# A 2s electron borrows from states it cannot reach

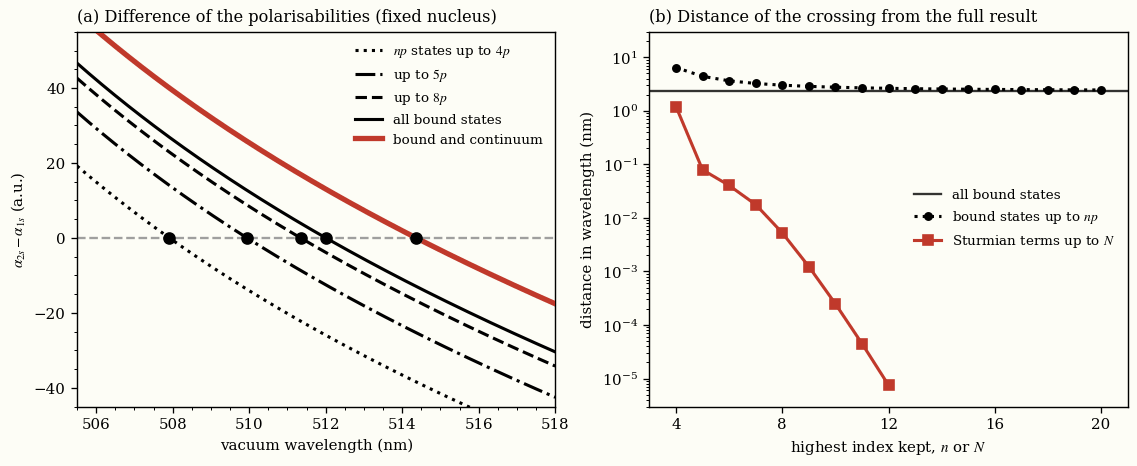

Follow the electron of a hydrogen atom prepared in 2s. Green laser light mixes *p* states into its motion, and this sets its polarisability $\alpha_{2s}$. Where $\alpha_{2s}$ equals the ground-state value $\alpha_{1s}$, the light shifts both levels equally: the "magic" wavelength.

In panel (a), find where the red curve meets the dashed zero line. Stay at that wavelength and read the black curves below it.

| *p* states available | $\alpha_{2s}-\alpha_{1s}$ (a.u., ±1) | gain over previous row |
|---|---:|---:|
| up to 4*p* | −38 | – |
| up to 5*p* | −25 | 13 |
| up to 8*p* | −17 | 8 |
| all bound | −13 | 4 |
| bound and continuum | 0 | 13 |

The last column shows what the spacing of the dots hides: within reading error, the whole continuum is worth as much as the single level 5*p*. The infinitely many levels from 9*p* upward bring only about a third of that. On the zero line the continuum's step looks longer than the 5*p* step, mainly because the curves flatten towards the right, so an equal lift carries the crossing farther.

Yet the electron is never set free by one of these photons. Each carries about 2.4 eV, and leaving 2s costs 3.4 eV. Free states enter only as ingredients of the bound electron's forced oscillation, and nearly all of their 13 units belong to 2s, not 1s.

That oscillation stays localised, so localised functions can describe it. Panel (b) tests this with Sturmian functions, a discrete set whose decay length is matched to the energy and which spans bound and continuum states together. Compare the first red square with the horizontal line. Its sums contain just three terms each ($N=2,3,4$); the line stands for every bound state there is.

The calculation is nonrelativistic with a fixed nucleus; the proton's finite mass moves the full crossing another 0.28 nm to the right.